\section*{Hertz--Knudsen impingement rate and monolayer time}

\subsection*{Statement}

A dilute gas of identical molecules of mass $m$ is in equilibrium at temperature $T$ and pressure $p$. The number of molecules that strike a plane wall per unit area and unit time is
\begin{equation}
J=\frac{p}{\sqrt{2\pi m kT}} ,
\label{eq:J}
\end{equation}
where $k$ is the Boltzmann constant. Let the wall carry $N_s$ adsorption sites per unit area, all empty at time zero. Each striking molecule is captured with the constant probability $s$, and each captured molecule supplies enough units to fill $\nu$ sites. Captured molecules do not return to the gas. The surface has then received one monolayer dose at the time
\begin{equation}
t_1=\frac{N_s}{\nu sJ}=\frac{N_s\sqrt{2\pi m kT}}{\nu s p} .
\label{eq:t}
\end{equation}

\subsection*{Conventions}

The rate $J$ counts arrivals and takes no account of molecules that leave the wall. The pressure $p$ is that of the equilibrium gas which supplies the arriving molecules. Capture at the wall thins out the departing molecules, and the arriving ones are taken to keep their equilibrium distribution.

A molecule that occupies one site as a whole has $\nu=1$. A hydrogen molecule that splits and gives one atom to each of two sites has $\nu=2$. One monolayer dose means that the number of supplied units per unit area equals $N_s$. It is a statement about the amount captured, whatever places the units take up.

\subsection*{Worked case: hydrogen on a model getter film}

Hydrogen of molecular mass 2.016 amu stands at 10⁻⁷ Pa and 300 K over a model of a titanium getter film. The model film has an assumed site density of 10¹⁵ cm$^{-2}$ and an assumed capture probability of 0.05. The times below are therefore those of the model.

The ideal gas law $n=p/kT$ gives a number density of 2.41 × 10¹³ m$^{-3}$. Equation (\ref{eq:J}) gives an impingement rate of 1.07 × 10¹² cm$^{-2}$\,s$^{-1}$. Equation (\ref{eq:t}) then gives the following values for the two choices of $\nu$.

\begin{center}
\begin{tabular}{lccc}
$\nu$ & $t_1$ in s & $t_1$ in hours & $p\,t_1$ in Pa\,s\\
\hline
1 & 1.87 × 10⁴ & 5.19 & 0.00187\\
2 & 9330 & 2.59 & 9.33 × 10⁻⁴
\end{tabular}
\end{center}

The last column is the exposure $p\,t_1=N_s\sqrt{2\pi mkT}/(\nu s)$. It does not contain the pressure, so at fixed temperature a tenfold lower pressure makes the monolayer time ten times longer.

\subsection*{First derivation: velocity distribution and rate equation}

\paragraph{Arrivals.} Let the $z$ axis point from the gas into the wall. The number of molecules per unit volume and per unit volume of velocity space is the Maxwell distribution
\begin{equation}
f(\mathbf v)=n\left(\frac{m}{2\pi kT}\right)^{3/2}
\exp\left(-\frac{m(v_x^2+v_y^2+v_z^2)}{2kT}\right) ,
\end{equation}
whose integral over all velocities is the number density $n$.

Consider molecules with velocity near $\mathbf v$ and $v_z>0$. Those that reach the wall element $dA$ during the time $dt$ start inside a slanted cylinder with base $dA$ and edge $\mathbf v\,dt$. Its height is $v_z\,dt$, so its volume is $v_z\,dt\,dA$. The fraction of these molecules deflected by a collision during $dt$ vanishes as $dt\to0$. Division by $dt\,dA$ and summation over the velocities directed at the wall give
\begin{equation}
J=\int_{-\infty}^{\infty}dv_x\int_{-\infty}^{\infty}dv_y\int_0^\infty dv_z\;v_z f(\mathbf v) .
\end{equation}
The integrals over $v_x$ and $v_y$ each equal $\sqrt{2\pi kT/m}$. They cancel two of the three normalising factors and leave
\begin{equation}
J=n\sqrt{\frac{m}{2\pi kT}}\int_0^\infty v_z\,e^{-mv_z^2/2kT}\,dv_z .
\end{equation}
With $w=mv_z^2/2kT$ one has $v_z\,dv_z=(kT/m)\,dw$, and the remaining integral is $kT/m$. Hence
\begin{equation}
J=n\sqrt{\frac{kT}{2\pi m}} .
\label{eq:Jn}
\end{equation}

\paragraph{Pressure.} The pressure is the flux of $z$ momentum through a plane of constant $z$ inside the equilibrium gas. A molecule with $v_z>0$ carries the momentum $mv_z$ forward. A molecule with $v_z<0$ carries negative momentum backward, which adds to the flux with the same sign. Both groups are contained in
\begin{equation}
p=\int m v_z^2 f(\mathbf v)\,d^3v
=n\sqrt{\frac{m}{2\pi kT}}\int_{-\infty}^{\infty}mv_z^2\,e^{-mv_z^2/2kT}\,dv_z=nkT .
\end{equation}
The last step uses $\int_{-\infty}^{\infty}v^2e^{-av^2}dv=\sqrt{\pi}/(2a^{3/2})$ with $a=m/2kT$. Substitution of $n=p/kT$ in equation (\ref{eq:Jn}) gives
\begin{equation}
J=\frac{p}{kT}\sqrt{\frac{kT}{2\pi m}}=\frac{p}{\sqrt{2\pi mkT}} ,
\end{equation}
which is equation (\ref{eq:J}).

\paragraph{Dose.} Let $\sigma(t)$ be the number of units supplied per unit area up to time $t$. Of the $J$ molecules that arrive per unit area and time, the fraction $s$ is captured, and each captured molecule supplies $\nu$ units. Since none of them leaves,
\begin{equation}
\frac{d\sigma}{dt}=\nu sJ,\qquad \sigma(0)=0 .
\end{equation}
The right-hand side is constant, so $\sigma(t)=\nu sJt$. The condition $\sigma(t_1)=N_s$ gives $t_1=N_s/(\nu sJ)$, which is equation (\ref{eq:t}).

\subsection*{Second derivation: quantum states and waiting times}

\paragraph{States.} Put the gas in a periodic box of cross-section $A$ and length $L$ along $z$. A one-molecule state is labelled by its wave number $\kappa=2\pi j/L$ along $z$, with integer $j$, and by an index $a$ that collects the transverse motion and the internal state. Its energy is
\begin{equation}
E=\varepsilon_a+\frac{\hbar^2\kappa^2}{2m} ,
\end{equation}
counted from the lowest state. With chemical potential $\mu$, define $x=e^{(\mu-E)/kT}$. The mean occupation is $x/(1\mp x)$, with the upper sign for bosons and the lower for fermions. For small $x$ it reduces to $x$.

\paragraph{Current.} A molecule in a state with wave number $\kappa$ has the linear density $1/L$ and the velocity $\hbar\kappa/m$. It therefore contributes $\hbar\kappa/(mL)$ crossings per unit time through any cross-section. The molecules that travel towards the wall have $\kappa>0$. In a long box the sum over $\kappa$ becomes $(L/2\pi)\int d\kappa$, and the number of arrivals per unit time is
\begin{equation}
I=\sum_a e^{(\mu-\varepsilon_a)/kT}\,\frac{1}{2\pi}\int_0^\infty\frac{\hbar\kappa}{m}\,e^{-\hbar^2\kappa^2/2mkT}\,d\kappa .
\end{equation}
Let $S=\sum_a e^{(\mu-\varepsilon_a)/kT}$ and take the kinetic energy $u=\hbar^2\kappa^2/2m$ as the variable. Then $(\hbar\kappa/m)\,d\kappa=du/\hbar$. The mass drops out, and with $h=2\pi\hbar$
\begin{equation}
I=\frac{S}{h}\int_0^\infty e^{-u/kT}\,du=\frac{kT}{h}\,S .
\label{eq:I}
\end{equation}

\paragraph{Pressure.} The grand potential is $\Omega=\pm kT\sum\ln(1\mp x)$, summed over all states, with the same sign convention. Since $\pm\ln(1\mp x)=-x\mp x^2/2-\dots$, its leading term for small $x$ is
\begin{equation}
\Omega=-kT\,S\,\frac{L}{2\pi}\int_{-\infty}^{\infty}e^{-\hbar^2\kappa^2/2mkT}\,d\kappa
=-kT\,S\,L\,\frac{\sqrt{2\pi mkT}}{h} .
\end{equation}
For a homogeneous gas $\Omega=-pAL$, hence
\begin{equation}
pA=kT\,S\,\frac{\sqrt{2\pi mkT}}{h} .
\label{eq:pA}
\end{equation}
Division of equation (\ref{eq:I}) by equation (\ref{eq:pA}) removes $S$, $h$ and the factor $kT$ in front:
\begin{equation}
\frac{J}{p}=\frac{I}{pA}=\frac{1}{\sqrt{2\pi mkT}} .
\end{equation}
This is equation (\ref{eq:J}). The transverse and internal states enter through $S$ alone, so the ratio $J/p$ does not depend on them.

\paragraph{Check of small occupation.} The sum over transverse wave vectors gives $S=A\,(2\pi mkT/h^2)\,q\,e^{\mu/kT}$. Here $q$ is the sum of Boltzmann factors over the internal states, and $q\ge1$ because the lowest state contributes 1. The number of molecules is $-\partial\Omega/\partial\mu=SL\sqrt{2\pi mkT}/h$, so that
\begin{equation}
e^{\mu/kT}=\frac{n}{q}\left(\frac{h}{\sqrt{2\pi mkT}}\right)^3\le n\left(\frac{h}{\sqrt{2\pi mkT}}\right)^3 .
\end{equation}
No state has a larger $x$ than $e^{\mu/kT}$. For the hydrogen of the worked case the bound is 8.64 × 10⁻¹⁸, which satisfies the premise of small occupation.

\paragraph{Dose.} Take a patch of area $B$ and treat the impacts on it as a Poisson stream of mean rate $\lambda=JB$. Each impact leads to capture with probability $s$, independently of all others. The probability that no capture occurs during a time $t$ is the sum over the number $i$ of impacts,
\begin{equation}
\sum_{i=0}^{\infty}e^{-\lambda t}\frac{(\lambda t)^i}{i!}(1-s)^i=e^{-s\lambda t} .
\end{equation}
The waiting time for a capture is thus exponentially distributed with rate $r=s\lambda=sJB$. Its mean is
\begin{equation}
\int_0^\infty t\,r\,e^{-rt}\,dt=\frac1r .
\end{equation}
After each capture the wait starts afresh, because the impacts of a Poisson stream in separate time intervals are independent. One monolayer dose on the patch needs $M=N_sB/\nu$ captures, where $B$ is chosen so that $M$ is an integer. The mean time until the last of them is the sum of $M$ mean waiting times,
\begin{equation}
t_1=\frac{M}{r}=\frac{N_sB}{\nu}\,\frac{1}{sJB}=\frac{N_s}{\nu sJ} ,
\end{equation}
which is equation (\ref{eq:t}).

This route also gives the spread. Each waiting time has the variance $1/r^2$, and the variances of independent waits add to $M/r^2$. The standard deviation divided by the mean is therefore $1/\sqrt M$. For a square patch of side 1000 nm on the model film with $\nu=1$ this ratio is 3.16 × 10⁻⁴.

\subsection*{What each route assumes}

Both routes assume an ideal gas in equilibrium, an undisturbed distribution of the arriving molecules, constant $s$ and $\nu$, and no return of captured molecules to the gas. Their other premises differ.

\begin{itemize}
\item The first route takes the Maxwell velocity distribution as given. It treats the molecules as classical particles and identifies pressure with momentum flux. Its rate equation treats the supplied amount as a continuous quantity and uses the mean capture rate.
\item The second route takes no velocity distribution as given. It assumes the kinetic energy $\hbar^2\kappa^2/2m$, the grand canonical occupation of states, small occupation, and a box large enough for sums over wave numbers to become integrals. It obtains pressure from the grand potential. For the dose it assumes Poisson impacts and independent captures, and in return it yields the spread of the monolayer time as well as its mean.
\end{itemize}

\subsection*{Consequences}

\paragraph{Mean speed.} The Maxwell distribution has the mean speed $\bar v=\sqrt{8kT/\pi m}$. Equation (\ref{eq:Jn}) can therefore be written $J=n\bar v/4$. The factor $1/4$ is the average of $\cos\theta$ over all directions, with directions away from the wall counted as zero:
\begin{equation}
\frac{1}{4\pi}\int_0^{2\pi}d\varphi\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\frac14 .
\end{equation}

\paragraph{Temperature.} At fixed pressure, $J\propto T^{-1/2}$ and $t_1\propto T^{1/2}$. At fixed number density, equation (\ref{eq:Jn}) gives $J\propto T^{1/2}$ and $t_1\propto T^{-1/2}$. The sign of the temperature dependence thus follows from the quantity held constant.

\paragraph{Pumping by the film.} The film removes $sJ$ molecules per unit area and time. Division by $n$ gives the gas volume removed per unit area and time,
\begin{equation}
\frac{sJ}{n}=s\sqrt{\frac{kT}{2\pi m}} ,
\end{equation}
which is independent of pressure. For the model film it is 22.2 m$^3$\,s$^{-1}$ per m$^2$.

\paragraph{Gas mixtures.} In a mixture of ideal gases each species $i$ obeys equation (\ref{eq:J}) with its own mass $m_i$ and partial pressure $p_i$. If all species fill the same sites, their supply rates add, and
\begin{equation}
t_1=N_s\left(\sum_i\frac{\nu_i s_i p_i}{\sqrt{2\pi m_i kT}}\right)^{-1} .
\end{equation}

\paragraph{Capture on empty sites.} Replace the constant capture probability by $s(1-\theta)$, where $\theta$ is the fraction of filled sites, and let $\nu=1$. The rate equation becomes
\begin{equation}
\frac{d\theta}{dt}=\frac{1-\theta}{t_1},\qquad \theta(t)=1-e^{-t/t_1} ,
\end{equation}
with $t_1$ from equation (\ref{eq:t}). At $t=t_1$ the filled fraction is $1-1/e$, or 0.632. In this model $t_1$ is the time constant of filling, and a filled fraction of $9/10$ is reached at $t_1\ln10$.

Replacing the constant capture probability $s$ by $s(1-\theta)$ turns the straight rise of the captured amount into one that levels off towards full coverage. The figure shows the captured units per site for both models against $t/t_1$, with $\nu=1$. The curves start with the same slope, but at $t=t_1$ constant capture has supplied a full monolayer dose, while capture on empty sites has filled only the fraction 0.632.

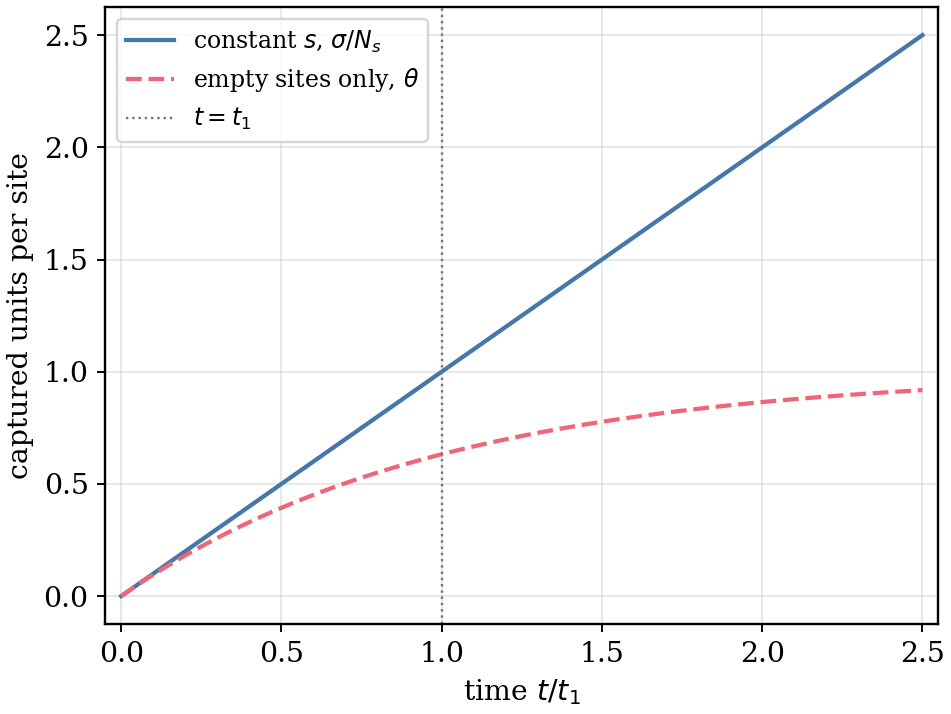

